\section*{Desorption and reaction rates from H$_2$ efficiencies on a small grain}

\textbf{Question.} I model H$_2$ formation on an olivine grain of radius $r=10$ nm at $T=10$ K. Atoms stick at the rate $F$ per grain and each desorbs at the rate $W$. With $n$ atoms present, molecules form and leave at the rate $An(n-1)$. If $R$ is the mean of that rate, the efficiency is $\eta=2R/F$. My stationary values, made up for the exercise, are:

\begin{center}
\begin{tabular}{ccccc}
$i$ & $F_i$ (s$^{-1}$) & $\eta_i$ & $\sigma_i$ & $Q_i$ (s)\\
\hline
1 & $5 \times 10^{-6}$ & $0.085$ & $0.001$ & $2.0 \times 10^{4}$\\
2 & $5 \times 10^{-5}$ & $0.442$ & $0.002$ & $2.8 \times 10^{4}$\\
3 & $5 \times 10^{-4}$ & $0.805$ & $0.002$ & $4.2 \times 10^{4}$
\end{tabular}
\end{center}

The $\sigma_i$ are standard deviations of independent errors in $\eta_i$. The common scale of the fluxes has a further independent relative error, with standard deviation $\sigma_F=0.05$.

The rate equation $F=Wn+2An^2$ makes $Q=\eta/[F(1-\eta)^2]$ equal to twice $A/W^2$ at every flux, yet my $Q$ more than doubles. How do I obtain $W$ and $A$, and with what errors?

\bigskip
\textbf{Answer.} Your rate equation replaces $\langle n(n-1)\rangle$ by $\langle n\rangle^2$. Keeping the distribution of $n$ accounts for the drift of $Q$ and separates $W$ from $A$.

\textbf{The forward problem.} Take $F$, $W$ and $A$ positive and independent of $n$ and time. With $P_{-1}=0$, the probabilities obey
\begin{equation}
\begin{aligned}
\dot P_n={}&F(P_{n-1}-P_n)+W[(n+1)P_{n+1}-nP_n]\\
&+A[(n+2)(n+1)P_{n+2}-n(n-1)P_n].
\end{aligned}
\end{equation}
Seek a stationary state with finite second moment, and set $G(s)=\sum_n s^nP_n$, $w=W/A$, $f=F/A$. Multiplying by $s^n$, summing and dividing by $A(1-s)$ gives
\begin{equation}
(1+s)G''+wG'-fG=0.
\end{equation}
The Wronskian of two independent solutions is proportional to $(1+s)^{-w}$ and diverges at $s=-1$. Since $G$ and $G'$ are bounded on $[-1,1]$, this leaves one solution up to a factor. In terms of the modified Bessel function $I$, define
\begin{equation}
\Phi_w(y)=\sum_{k=0}^\infty\frac{y^k}{k!\,\Gamma(w+k)}=y^{(1-w)/2}I_{w-1}(2\sqrt y).
\end{equation}
The series satisfies $\Phi_w'=\Phi_{w+1}$ and $y\Phi_{w+2}+w\Phi_{w+1}=\Phi_w$, so $G(s)=\Phi_w\big(f(1+s)\big)/\Phi_w(2f)$. From $\langle n\rangle=G'(1)$ and $R=AG''(1)$, with $z=2\sqrt{2f}$,
\begin{equation}\label{eq:eta}
\langle n\rangle=\sqrt{\frac{f}{2}}\,\frac{I_w(z)}{I_{w-1}(z)},\qquad
\eta=\frac{I_{w+1}(z)}{I_{w-1}(z)}=1-w\,\frac{\Phi_{w+1}(2f)}{\Phi_w(2f)}.
\end{equation}
As $f\to0$,
\begin{equation}
\eta\simeq\frac{2f}{w(w+1)}=\frac{2FA}{W(W+A)},
\end{equation}
so data in this limit fix a single combination of $W$ and $A$.

\textbf{Sensitivities.} Differentiating the last form of \eqref{eq:eta} gives
\begin{equation}
\begin{aligned}
a&\equiv\frac{\partial\eta}{\partial\ln f}=w\,\frac{I_w^2-I_{w-1}I_{w+1}}{I_{w-1}^2},\\
b&\equiv\frac{\partial\eta}{\partial\ln w}=-(1-\eta)\,[1+w(\Psi_w-\Psi_{w+1})].
\end{aligned}
\end{equation}
Here, with $\psi$ the digamma function,
\begin{equation}
\Psi_w=-\partial_w\ln\Phi_w(2f)=\frac1{\Phi_w(2f)}\sum_{k=0}^\infty\frac{\psi(w+k)\,(2f)^k}{k!\,\Gamma(w+k)}.
\end{equation}
Tur\'an's inequality $I_w^2>I_{w-1}I_{w+1}$, valid for $w,z>0$, makes $a$ positive. Thus at fixed $w$ the efficiency rises monotonically with $f$, from $0$ to its large-$z$ limit $1$.

\textbf{Inversion.} For a trial $w$, each $\eta_i$ therefore determines one value $f_i(w)$. Use points 1 and 3, and eliminate $A$ through
\begin{equation}
\frac{f_3(w)}{f_1(w)}=\frac{F_3}{F_1}.
\end{equation}
A numerical root is $w=0.597$, with $f_1=0.0453$ and $f_3=4.53$. Then $A=F_1/f_1$ and $W=wA$ give
\begin{equation}
A=1.10 \times 10^{-4}\ \mathrm{s^{-1}},\qquad W=6.60 \times 10^{-5}\ \mathrm{s^{-1}}.
\end{equation}
For the unused point, \eqref{eq:eta} predicts $\eta_2=0.4416$, within $\sigma_2$ of your value.

The mean population is $0.069$ at point 1 and $1.48$ at point 3. Because $1-\eta=W\langle n\rangle/F$,
\begin{equation}
Q=2\,\frac{A}{W^2}\,\frac{\langle n(n-1)\rangle}{\langle n\rangle^2}.
\end{equation}
The last factor grows from $0.40$ to $0.83$ between these points, which is your drift.

Over what range of flux does $Q$ drift? The plot shows $Q$ against $F$ for the full distribution of $n$, at fixed $W=6.60 \times 10^{-5}\ \mathrm{s^{-1}}$ and $A=1.10 \times 10^{-4}\ \mathrm{s^{-1}}$, together with your values. They lie on the rise between the low-flux plateau, which is $W/(W+A)=0.37$ times the rate-equation value, and that value itself, which the curve approaches only at fluxes well above yours.

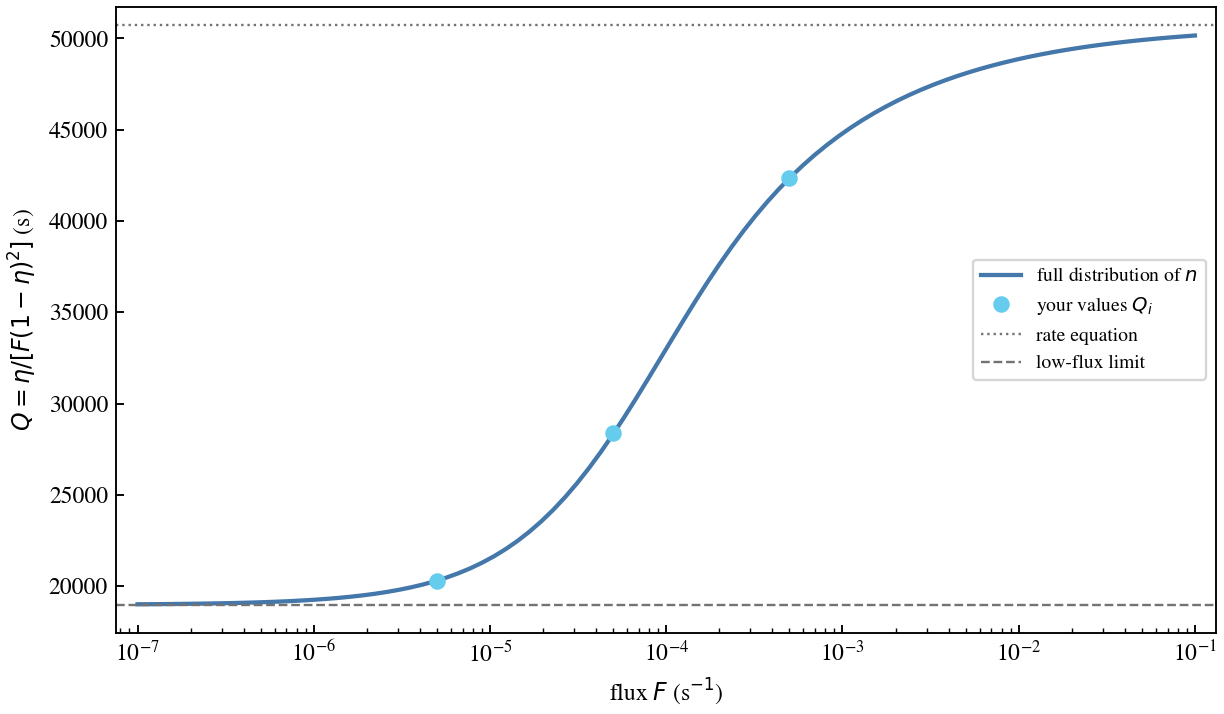

\textbf{Errors.} Work to first order in the errors, and let $\epsilon=\delta\ln F$ be the common flux error. Since $\delta\ln f=\epsilon-\delta\ln A$ and $\delta\ln w=\delta\ln W-\delta\ln A$,
\begin{equation}
\delta\eta_i=a_i\epsilon+b_i\,\delta\ln W+c_i\,\delta\ln A,\qquad c_i=-a_i-b_i.
\end{equation}
At the solution, $b_1=-0.106$, $c_1=0.0297$, $b_3=-0.174$ and $c_3=0.0781$. The determinant $D=b_1c_3-b_3c_1=-0.00311$ is nonzero, so the solution is locally unique, and
\begin{equation}
\delta\ln W=\epsilon+\frac{c_3\,\delta\eta_1-c_1\,\delta\eta_3}{D},\qquad
\delta\ln A=\epsilon+\frac{b_1\,\delta\eta_3-b_3\,\delta\eta_1}{D}.
\end{equation}
Averaging the products over the independent errors yields
\begin{equation}
\begin{aligned}
\sigma_{\ln W}^2&=\sigma_F^2+(c_3^2\sigma_1^2+c_1^2\sigma_3^2)/D^2,\\
\sigma_{\ln A}^2&=\sigma_F^2+(b_3^2\sigma_1^2+b_1^2\sigma_3^2)/D^2,\\
\operatorname{cov}(\ln W,\ln A)&=\sigma_F^2-(b_3c_3\sigma_1^2+b_1c_1\sigma_3^2)/D^2.
\end{aligned}
\end{equation}
The relative errors are $\sigma_{\ln W}=0.059$ and $\sigma_{\ln A}=0.10$, with correlation coefficient $0.87$. The error of $A$ is the larger because $|b_i|>|c_i|$ at both points. The flux error cancels in $w$, leaving
\begin{equation}
\sigma_{\ln w}=\frac{\sqrt{a_3^2\sigma_1^2+a_1^2\sigma_3^2}}{|D|}=0.058.
\end{equation}

\textbf{Barriers.} Assume $W=\nu e^{-E_W/k_BT}$ and $A=(\nu/S)e^{-E_A/k_BT}$, the hopping rate divided by the number of sites $S=4\pi r^2\rho$. Take an assumed attempt frequency $\nu=10^{12}\ \mathrm{s^{-1}}$ and an assumed site density $\rho=2 \times 10^{14}\ \mathrm{cm^{-2}}$. At fixed $T$, $\nu$ and $S$, the errors of the barriers are $k_BT\sigma_{\ln W}$ and $k_BT\sigma_{\ln A}$. The model grain then has the desorption and hopping barriers
\begin{equation}
\begin{aligned}
E_W&=k_BT\ln\frac{\nu}{W}=(32.11\pm0.05)\ \mathrm{meV},\\
E_A&=k_BT\ln\frac{\nu}{SA}=(24.92\pm0.09)\ \mathrm{meV}.
\end{aligned}
\end{equation}